\textbf{Student.} A model fcc indium-rich alloy for a contact layer has $C'=(C_{11}-C_{12})/2$ near zero. What can be inferred from that?

\textbf{Lecturer.} Two numbers describing its pseudopotential at the $\{200\}$ reciprocal vectors, if we have a calculation with and without those Fourier components. These data were made for the exercise and rounded to the second decimal, in GPa:

\begin{center}
\begin{tabular}{lcc}
 & $C'$ & $C_{44}$\\
$\{200\}$ components off & 2.69 & 8.10\\
$\{200\}$ components on & 0.12 & 6.43
\end{tabular}
\end{center}

Each entry has an independent standard uncertainty $\sigma=0.03$ GPa. The lattice parameter, $a=0.47$ nm, and the electron count per atom, $z=3$, are assumed and held without error. One average ion sits on each site, and the electrons are independent and respond to a fixed local potential $w(q)$ in second order. We seek $W=|w(G)|$ at $G=4\pi/a$ and the node $q_0<G$ of $w$, which is assumed linear in $q$ from $q_0$ to just beyond $G$.

\textbf{Student.} The last $C'$ is uncertain by 25 percent. That ruins the inference.

\textbf{Lecturer.} In second order the shells add, so the $\{200\}$ shell contributes the differences
\begin{equation}
\Delta C'=-2.57\ \mathrm{GPa},\qquad \Delta C_{44}=-1.67\ \mathrm{GPa}.
\end{equation}
Each has uncertainty $\sqrt2\,\sigma$, which is 1.7 percent of $\Delta C'$ and 2.5 percent of $\Delta C_{44}$.

\textbf{Student.} How does a potential turn into a shear constant?

\textbf{Lecturer.} Write the band-structure energy per atom as $\sum_{\mathbf G\neq0}F(G)$. At fixed atomic volume $\Omega$, $F$ keeps its form and strain moves the vectors. The simple shear $x\to x+\gamma y$ sends $G_y\to G_y-\gamma G_x$ and costs $\Omega C_{44}\gamma^2/2$. The stretch $x\to e^{\epsilon}x$, $y\to e^{-\epsilon}y$ sends $G_x\to e^{-\epsilon}G_x$, $G_y\to e^{\epsilon}G_y$ and costs $2\Omega C'\epsilon^2$. For the shear,
\begin{equation}
\frac{dG}{d\gamma}=-\frac{G_xG_y}{G},\qquad
\frac{d^2G}{d\gamma^2}=\frac{G_x^2}{G}-\frac{G_x^2G_y^2}{G^3}
\end{equation}
at $\gamma=0$. Put these into $F''(dG/d\gamma)^2+F'\,d^2G/d\gamma^2$ and replace $G_x^2$ by $G^2/3$ in the term linear in it, as cubic symmetry allows:
\begin{equation}
\Omega C_{44}=\sum_{\mathbf G}\left[\left(\frac{F''}{G^2}-\frac{F'}{G^3}\right)G_x^2G_y^2+\frac{GF'}{3}\right].
\end{equation}
For the stretch, the second derivative of the energy is $4\Omega C'$, and
\begin{equation}
4\Omega C'=\sum_{\mathbf G}\left[\left(\frac{F''}{G^2}-\frac{F'}{G^3}\right)(G_x^2-G_y^2)^2+\frac{2F'}{G}(G_x^2+G_y^2)\right].
\end{equation}
Symmetry turns $(G_x^2-G_y^2)^2$ into $2(G_x^4-G_x^2G_y^2)$, so
\begin{equation}
\Omega C'=\sum_{\mathbf G}\left[\left(\frac{F''}{G^2}-\frac{F'}{G^3}\right)\frac{G_x^4-G_x^2G_y^2}{2}+\frac{GF'}{3}\right].
\end{equation}
These are the band-structure parts of the two constants.

\textbf{Student.} Two data, but $F'$ and $F''$ on every shell?

\textbf{Lecturer.} The differences isolate one shell. Its six vectors lie along the axes, so $G_xG_y=0$ for each. With $u=GF'$ and $v=G^2F''$ at $\{200\}$,
\begin{equation}
\Omega\,\Delta C_{44}=2u,\qquad \Omega\,\Delta C'=u+v,\qquad
\tau\equiv\frac vu=\frac{2\Delta C'}{\Delta C_{44}}-1=2.08.
\end{equation}

\textbf{Student.} Slope and curvature of $F$ are still not a potential.

\textbf{Lecturer.} With free-electron energies $\varepsilon_{\mathbf k}$ and $N$ atoms, second-order perturbation theory gives
\begin{equation}
F(q)=w^2\,\frac2N\sum_{k<k_F}\frac{1}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}}
=-B\,w(q)^2\,g(x),\qquad B=\frac{3z}{4E_F},\quad x=\frac{q}{2k_F},
\end{equation}
as a principal value. The angular integral leaves
\begin{equation}
g(x)=\frac1{2x}\int_0^1\kappa\ln\left|\frac{x+\kappa}{x-\kappa}\right|d\kappa
=\frac12+\frac{1-x^2}{4x}L,\qquad L=\ln\left|\frac{1+x}{1-x}\right|.
\end{equation}
Here $k_F^3=3\pi^2z/\Omega$, $\Omega=a^3/4$ and $E_F=\hbar^2k_F^2/2m_e$. Differentiation gives
\begin{equation}
g_1\equiv xg'=\frac12-\frac{1+x^2}{4x}L,\qquad
g_2\equiv x^2g''=-\frac12+\frac{L}{2x}-\frac{1+x^2}{2(1-x^2)}.
\end{equation}
At our shell $x=0.887$, with $g_0\equiv g=0.669$, $g_1=-0.918$ and $g_2=-3.11$.

\textbf{Student.} Where is the singularity at $2k_F$?

\textbf{Lecturer.} In $g_1$, which diverges logarithmically through $L$, and more strongly in $g_2$. As $x\to1$, $(x-1)g''\to1/2$, so if $w(2k_F)\neq0$,
\begin{equation}
F''\simeq-\frac{B\,w(2k_F)^2}{4k_F\,(G-2k_F)}.
\end{equation}
The term is positive below $2k_F$ and negative above it.

Now let $s=Gw'/w=G/(G-q_0)$. Since $w''=0$ near $G$,
\begin{equation}
u=-BW^2(2sg_0+g_1),\qquad v=-BW^2(2s^2g_0+4sg_1+g_2).
\end{equation}
Dividing removes $W$:
\begin{equation}
2g_0s^2+(4g_1-2\tau g_0)s+g_2-\tau g_1=0.
\end{equation}

\textbf{Student.} A quadratic. You will pick the root you like.

\textbf{Lecturer.} The data pick it. The roots are
\begin{equation}
s=\frac{\tau g_0-2g_1\pm S}{2g_0},\qquad
S=\sqrt{(\tau g_0-g_1)^2+3g_1^2-2g_0g_2},
\end{equation}
and therefore $M\equiv2sg_0+g_1=\tau g_0-g_1\pm S$. Because $g_0>0$ and $g_2<0$, $S$ exceeds $|\tau g_0-g_1|$, so $M$ has the sign of the chosen branch. The $u$ obtained from the table is negative, and $W^2=-u/(BM)$ must be positive. That leaves the plus sign:
\begin{equation}
s=5.00,\qquad q_0=G\left(1-\frac1s\right)=21.39\ \mathrm{nm}^{-1},\qquad
W=\sqrt{\frac{-\Omega\,\Delta C_{44}}{2BM}}=0.300\ \mathrm{eV}.
\end{equation}
The sign of $w(G)$ stays open, since $F$ contains $w^2$.

\textbf{Student.} And the errors? A ratio and a square root could magnify them.

\textbf{Lecturer.} Let $\eta'$ and $\eta_{44}$ be the relative errors of $\Delta C'$ and $\Delta C_{44}$. To first order $\delta\tau=(\tau+1)(\eta'-\eta_{44})$, and differentiating the quadratic gives $ds/d\tau=M/(2S)$. Hence
\begin{equation}
\delta s=\frac{M(\tau+1)}{2S}(\eta'-\eta_{44}),\qquad \delta q_0=\frac{G\,\delta s}{s^2}.
\end{equation}
For $W$, the error of $\Delta C_{44}$ enters both directly and through $M$:
\begin{equation}
\frac{\delta W}{W}=\frac12\left[(1+\kappa_0)\eta_{44}-\kappa_0\eta'\right],\qquad
\kappa_0=\frac{g_0(\tau+1)}{S}=0.594.
\end{equation}
The two differences share no table entry, so their errors are independent and add in quadrature. The standard uncertainties are 0.08 for $s$, 0.08 nm$^{-1}$ for $q_0$ and 0.006 eV for $W$.

\textbf{Student.} Then the nearly vanishing $C'$ played no special part.

\textbf{Lecturer.} It does when you ask how far the crystal is from $C'=0$. Hold $q_0$, the volume and all other terms fixed, and scale $W$ by $1+f$. The shell's part scales as $(1+f)^2$, so with $P$ and $Q$ the off and on values of $C'$,
\begin{equation}
P-(1+f)^2(P-Q)=0,\qquad f=\sqrt{\frac{P}{P-Q}}-1=2.3\ \mathrm{percent}.
\end{equation}

\textbf{Student.} You know $W$ itself to 2.1 percent. How can you quote that margin?

\textbf{Lecturer.} $W$ does not appear in $f$. Differentiating with respect to $P$ and $Q$ gives
\begin{equation}
\sigma_f=\frac{(1+f)\,\sigma}{2(P-Q)}\sqrt{1+\frac{Q^2}{P^2}}=0.60\ \mathrm{percent}.
\end{equation}
Relative to $f$ this is 26 percent. The poor relative precision of $C'$ reappears here, in the margin.

\textbf{Student.} So the $2k_F$ singularity drives the softening?

\textbf{Lecturer.} Check the sign. Our shell lies below $2k_F$, and the $g''$ term contributes
\begin{equation}
-\frac{BW^2g_2}{\Omega}=0.449\ \mathrm{GPa}
\end{equation}
to $C'$, which is positive and larger than the remaining $C'$. Without it the model crystal would have $C'<0$ and be unstable to the stretch. The softening comes from the terms containing $s$, that is, from the rise of $w^2$ away from its node.

$W$ is varied in the plot of $C'$ with and without the $g''$ term, while $a=0.47$ nm, $z=3$, $q_0=21.39$ nm$^{-1}$ and the contributions of all other terms are held fixed. The full curve reaches zero at 0.307 eV, just beyond the inferred $W$, whereas the curve without the $g''$ term does so at 0.283 eV, before it.

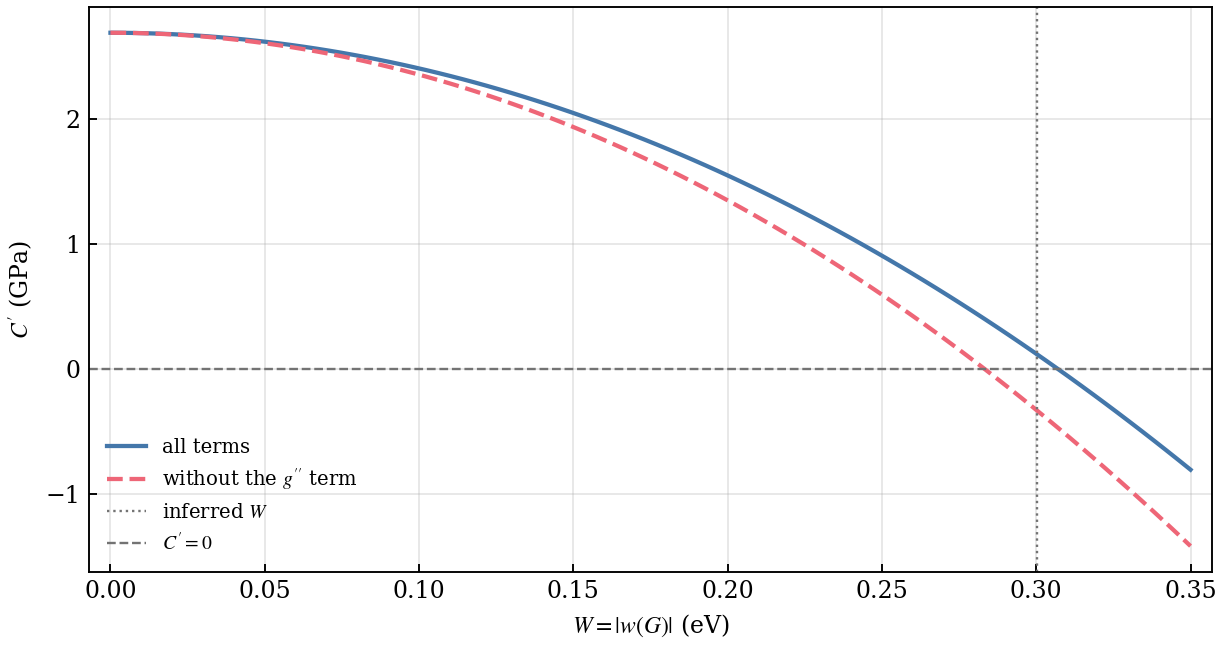

